# One atom, two effective nuclear charges

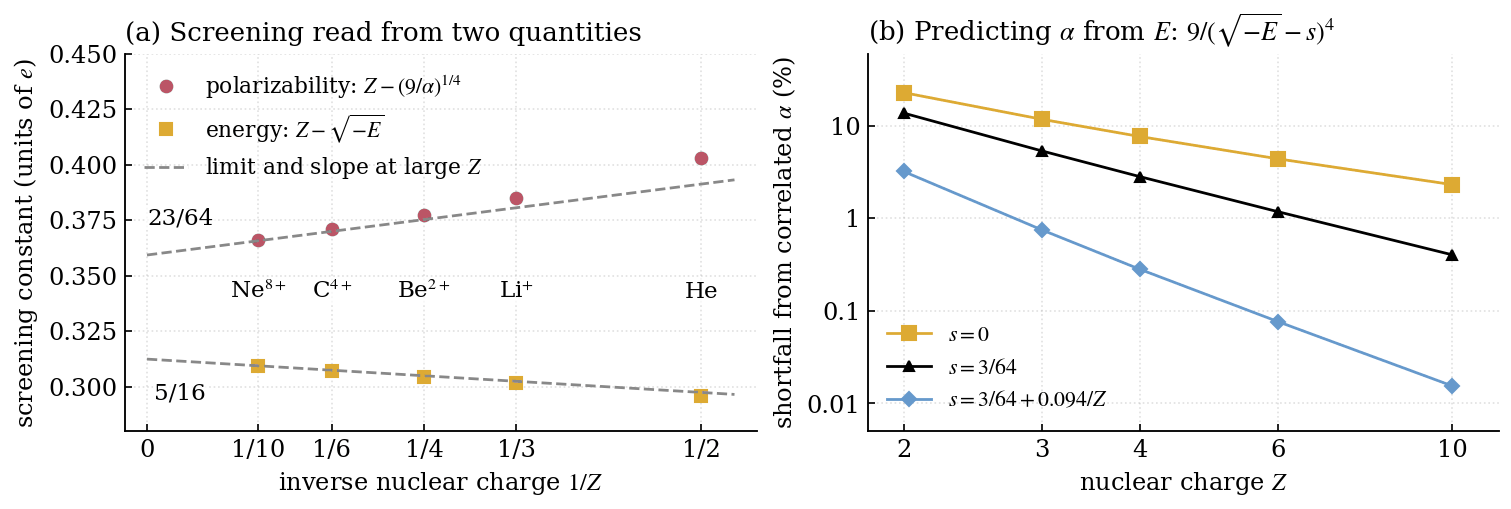

**The claim:** "Each electron in helium hides part of the nucleus from the other. Find the effective nuclear charge from the energy, and you can use it for every other property too."

**What limits it:** the space between the two rows of points in panel (a).

Two very different experiments can probe the same pair of electrons. Spectroscopy gives the energy $-E$ needed to remove both. The refractive index of helium gas gives the polarizability $\alpha$, which says how easily an electric field shifts the electrons' charge.

If the electrons ignored each other, a nucleus of charge $Z$ would give $E=-Z^2$ and $\alpha=9/Z^4$, in atomic units. To allow for their repulsion, replace $Z$ by a smaller charge $Z-\sigma$, where $\sigma$ is the screening constant. Each property can then be solved for its own $\sigma$. Panel (a) does this for helium and four ions with two electrons, using accurately calculated values of $E$ and $\alpha$.

If the claim held, each red circle would lie on the yellow square below it. Follow the dashed lines to the left edge, where the nuclear charge becomes infinite: the gap shrinks but stays open, at

$$\frac{23}{64}-\frac{5}{16}=\frac{3}{64}.$$

The two properties ask different questions about the repulsion. The energy depends on its average over the undisturbed electron clouds. The polarizability depends on how the repulsion changes when a field distorts those clouds. There is no reason for one screening constant to answer both.

**What a small gap costs**

For Ne⁸⁺, the circle and the square are a little less than 0.06 apart. The effective charge there is about 9.7, so using the energy's value makes the charge too large by about 0.6%. But $\alpha$ depends on the fourth power of the charge, which makes the error about four times as large: the predicted $\alpha$ should be roughly 2.4% too low. Check this against the last yellow square in panel (b).

Now read the gap for He and divide it by an effective charge of 1.7. The gap is wider and the charge much smaller, which is why the yellow line in panel (b) starts so high.

**From one measurement to the other**

The gap also offers a way to repair the claim. Since $\sqrt{-E}$ is the effective charge for the energy, subtracting the gap $s$ should give the one for the polarizability:

$$\alpha\approx\frac{9}{(\sqrt{-E}-s)^4}.$$

The black triangles use only the gap at the left edge, $s=3/64$. That helps the highly charged ions most, because the real gap widens towards helium. The dashed lines show how fast. Between the left edge and $1/Z=1/2$, the upper one rises by about 0.032 and the lower one falls by about 0.015. Together they open the gap by 0.047 over a distance of 0.5, a slope of 0.094. This is the extra term behind the blue diamonds. It comes from the theory for large $Z$, not from a fit to these five points.

For helium, $E=-2.904$ gives $\sqrt{-E}=1.704$, and the gap is $s=3/64+0.094/2=0.094$. The effective charge for polarizability is therefore 1.610, and

$$\alpha\approx\frac{9}{1.610^4}=1.34$$

in atomic units. The first blue diamond shows how much is still missing. The reason is visible in panel (a): helium's red circle lies clearly above its dashed line, so the true gap is wider than the straight lines allow.

At the other end, the blue line falls almost to 0.01%. That is agreement within a model without relativity. In a real Ne⁸⁺ ion, relativity changes $\alpha$ by roughly half a percent, far more than the error left by the formula.

So an energy can predict a polarizability, provided that the effective charge is adjusted on the way from one to the other.